# Office hours: how far a particle holds a thin layer open

**Lecturer:** A thin layer is bonded to a flat wafer, and one trapped particle props it up. We want the radius $R$ of the void around the particle. The premises are:

- The layer is isotropic, with thickness $h$, Young's modulus $E$ and Poisson ratio $\nu=1/3$. It carries no stress before it is lifted.
- Wafer and particle are rigid. The particle touches the layer at one point, at height $H$.
- The void is circular, slopes are small, and the pressure is equal on both sides of the layer.
- $W$ is the work needed to separate a unit area of bonded interface, and closing the interface returns the same $W$. If each of two equal surfaces has energy $\gamma$ and the bonded interface has none, then $W=2\gamma$.

Until Problem 4 we also leave out the bending energy.

## Problem 1. The shape of the lifted layer

*Find the deflection $w(r)$ and the radial tension $N_r(r)$ for a given void radius $R$.*

**Student:** Stretching couples the deflection $w$ to the in-plane displacement $u$. Don't we need a numerical solution?

**Lecturer:** Write the equations first. The strains are

$$\varepsilon_r=u'+\tfrac12 w'^2,\qquad \varepsilon_\theta=\frac{u}{r},$$

and the tensions, as forces per unit length, are

$$N_r=\frac{Eh}{1-\nu^2}(\varepsilon_r+\nu\varepsilon_\theta),\qquad N_\theta=\frac{Eh}{1-\nu^2}(\varepsilon_\theta+\nu\varepsilon_r).$$

In-plane balance requires $(rN_r)'=N_\theta$. Vertical balance of a disc of radius $r$, pushed up by the particle with force $P$, requires $P+2\pi rN_rw'=0$. At the edge, $w(R)=0$ and $u(R)=0$, because the bonded layer outside cannot move.

Now try $u=0$ everywhere.

**Student:** What entitles you to that?

**Lecturer:** The equations decide. With $u=0$ we have $N_\theta=\nu N_r$, so in-plane balance gives $N_r\propto r^{\nu-1}$. Hooke's law gives $N_r\propto w'^2$, hence $|w'|\propto r^{(\nu-1)/2}$. Vertical balance needs $rN_rw'$ to be constant, so

$$1+\tfrac32(\nu-1)=0\quad\Longrightarrow\quad \nu=\tfrac13 .$$

That is our Poisson ratio, so the trial works. The slope varies as $r^{-1/3}$. Integrating it with $w(0)=H$ and $w(R)=0$ gives

$$w=H\left[1-\left(\frac rR\right)^{2/3}\right],\qquad w'=-\frac{2H}{3R}\left(\frac Rr\right)^{1/3}.$$

With $1-\nu^2=8/9$, the tension is

$$N_r=\frac{9Eh}{16}\,w'^2=\frac{Eh}{4}\left(\frac HR\right)^2\left(\frac Rr\right)^{2/3}.$$

## Problem 2. The stored energy

*Find the stretching energy $U_s$ and the force $P$ on the particle.*

**Lecturer:** The energy per unit area is $\tfrac12(N_r\varepsilon_r+N_\theta\varepsilon_\theta)$. Here $\varepsilon_\theta=0$ and $\varepsilon_r=\tfrac12w'^2$, so it equals $\tfrac14N_rw'^2$:

$$U_s=\int_0^R \frac{Eh}{36}\left(\frac HR\right)^4\left(\frac Rr\right)^{4/3}2\pi r\,dr=\frac{\pi EhH^4}{12R^2}.$$

**Student:** The density diverges at the particle. Is the integral safe?

**Lecturer:** Yes. The integrand varies as $r^{-1/3}$, and $\int_0^R r^{-1/3}dr=\tfrac32R^{2/3}$ is finite. The force gives a separate check. Vertical balance yields

$$P=-2\pi rN_rw'=\frac{\pi EhH^3}{3R^2},$$

and this equals $\partial U_s/\partial H$ at fixed $R$, as it must for an elastic layer.

## Problem 3. The void radius

*Find the equilibrium $R$ and show that it is stable.*

**Lecturer:** Opening a void of area $A=\pi R^2$ costs $WA$. In terms of $A$, the total energy is

$$F(A)=\frac{\pi^2EhH^4}{12A}+WA .$$

Setting $dF/dA=0$ gives

$$W=\frac{\pi^2EhH^4}{12A^2}=\frac{EhH^4}{12R^4},$$

and therefore

$$\boxed{R=H\left(\frac{Eh}{12W}\right)^{1/4}}$$

The second derivative of $F$ is positive for every $A>0$, so this is the minimum. A larger void closes towards it and a smaller one opens towards it.

**Student:** Can I get the same answer at the edge? The tension there is $N$ and the slope has magnitude $\theta$. Peeling should release $\tfrac12N\theta^2$ per unit area. I find $EhH^4/(18R^4)$, which is not your result.

**Lecturer:** Your value for that term is right, but the newly freed strip also stretches. Per unit area, the tension does the work $N(1+\varepsilon_r-\cos\theta)\approx N(\varepsilon_r+\tfrac12\theta^2)$ for small $\theta$. Of this, $\tfrac12N\varepsilon_r$ stays in the strip as elastic energy. The release is

$$G=\tfrac12N\theta^2+\tfrac12N\varepsilon_r .$$

At $r=R$ we have $N=\tfrac14Eh(H/R)^2$, $\theta=\tfrac23H/R$ and $\varepsilon_r=\tfrac12\theta^2$. Then

$$G=\left(\frac1{18}+\frac1{36}\right)\frac{EhH^4}{R^4}=\frac{EhH^4}{12R^4}.$$

The edge and the whole void now agree.

## Problem 4. What bending changes

*Show that the result is the limit $H/h\to\infty$, and bound the effect of bending at finite $H/h$.*

**Student:** Your shape has a sharp tip and a kink at the edge. A plate resists both. Why should I trust a theory without bending?

**Lecturer:** Restore the bending energy, with stiffness

$$D=\frac{Eh^3}{12(1-\nu^2)}=\frac{3Eh^3}{32}.$$

The edge must now also satisfy $w'(R)=0$. Write $w=Hf(r/R)$ and $u=(H^2/R)\,g(r/R)$. Stretching then scales as $EhH^4/R^2$ and bending as $Eh^3H^2/R^2$. After minimising over the shape, the energy has the form

$$U=\frac{EhH^4}{R^2}\,C\!\left(\frac hH\right).$$

At fixed $H$ it still varies as $1/R^2$, so the balance of Problem 3 becomes $W=U/(\pi R^2)$. What remains is to bound $C$.

**Student:** From below?

**Lecturer:** Yes. The minimum of a sum is at least the sum of the separate minima.

*Bending alone.* With $\rho=r/R$, the clamped plate held at $H$ in its centre has the shape

$$w_b=H(1-\rho^2+2\rho^2\ln\rho),\qquad \nabla^2w_b=\frac{H}{R^2}(8\ln\rho+4).$$

Its Laplacian is harmonic away from the centre. The cross term with any change of shape that keeps the central height and the clamped edge therefore vanishes, and $w_b$ is the minimum. Its energy is

$$U_b=\pi D\int_0^R(\nabla^2w_b)^2r\,dr=\frac{8\pi DH^2}{R^2}=\frac{3\pi Eh^3H^2}{4R^2}.$$

*Stretching alone.* Change the solution of Problem 1 by $\delta u$ and $\delta w$, keeping the height at the centre and the conditions $u=w=0$ at the edge. The elastic energy is a convex quadratic function of the strains, so it changes by at least

$$2\pi\int_0^R\left[N_r\left(\delta u'+w'\delta w'+\tfrac12\delta w'^2\right)+N_\theta\frac{\delta u}{r}\right]r\,dr .$$

The terms linear in $\delta u$ and $\delta w$ vanish by the two balance equations. The rest is non-negative because $N_r>0$. So $U_s$ is the minimum.

Together,

$$U\ge U_s+U_b=U_s\left(1+\frac{9h^2}{H^2}\right),$$

and the radius with bending obeys

$$R_{\text{bend}}\ge H\left(\frac{Eh}{12W}\right)^{1/4}\left(1+\frac{9h^2}{H^2}\right)^{1/4}.$$

**Student:** That is a floor. How do you know the true radius doesn't stay far above it when $H/h$ grows?

**Lecturer:** Round off the tip and the edge of the stretched shape in small zones. The stretching energy density is integrable, so the rounded shape can have a stretching energy as close to $U_s$ as you like. Its bending energy is then finite, and relative to $U_s$ it scales as $(h/H)^2$. Keep the rounded shape fixed and let $h/H\to0$: the bending share vanishes. Hence $C\to\pi/12$, and the boxed result is the limit.

## Problem 5. A 500 nm layer over a 5 µm particle

*A 500 nm layer on oxidized silicon covers a particle 5 µm high. Model the InP layer as isotropic with $\nu=1/3$, an assumed Young's modulus of 80 GPa and an assumed work of separation of 0.1 J/m². Find the void radius and the floor set by bending.*

**Lecturer:** Treat the oxidized wafer as rigid and the layer as unstressed. The ratio in the fourth root is

$$\frac{Eh}{12W}=$$ 3.33 × 10⁴.

Its fourth root is 13.5, so the model gives

**$R$ = 67.6 µm**, a void 135 µm across.

**Student:** Are the slopes small enough for your strains?

**Lecturer:** The mean slope $H/R$ is 0.0740, and the slope at the edge is two thirds of that, 0.0493. Towards the ideal point contact the slope grows as $r^{-1/3}$, so small slopes remain a premise there.

**Student:** And bending?

**Lecturer:** Here $H/h$ is 10. The bound of Problem 4 puts the radius with bending at or above 69.0 µm, which is 2.2 % more than the stretching result.

Particle height $H$ varies in the plot, with $h$ = 500 nm, $E$ = 80 GPa and $W$ = 0.1 J/m² held fixed. The floor set by bending lies well above the stretching result for low particles and closes in on it for tall ones. At the marked height $H=3h$, the separate minima $U_s$ and $U_b$ are equal.

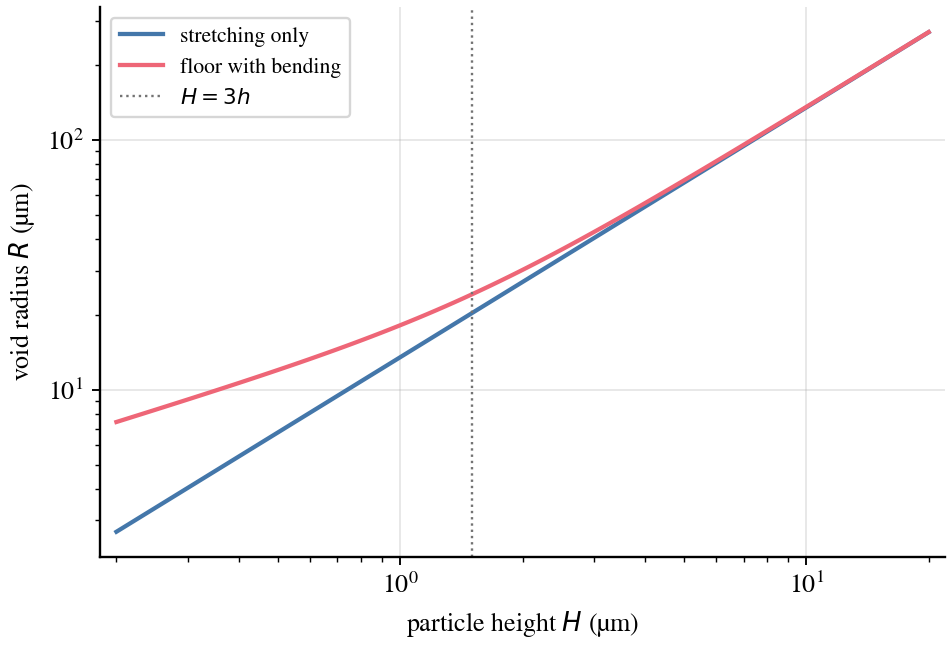

**Student:** Suppose I want half the stretching radius. Do I buy a stronger bond or remove the tall particles?

**Lecturer:** At fixed $h$, $E$ and $W$, the radius is linear in $H$, so a particle of 2.50 µm gives 33.8 µm. At fixed $H$, the radius varies as $W^{-1/4}$, so the same reduction takes sixteen times the work of separation, 1.60 J/m². Halving the particle height does what a sixteenfold stronger bond does.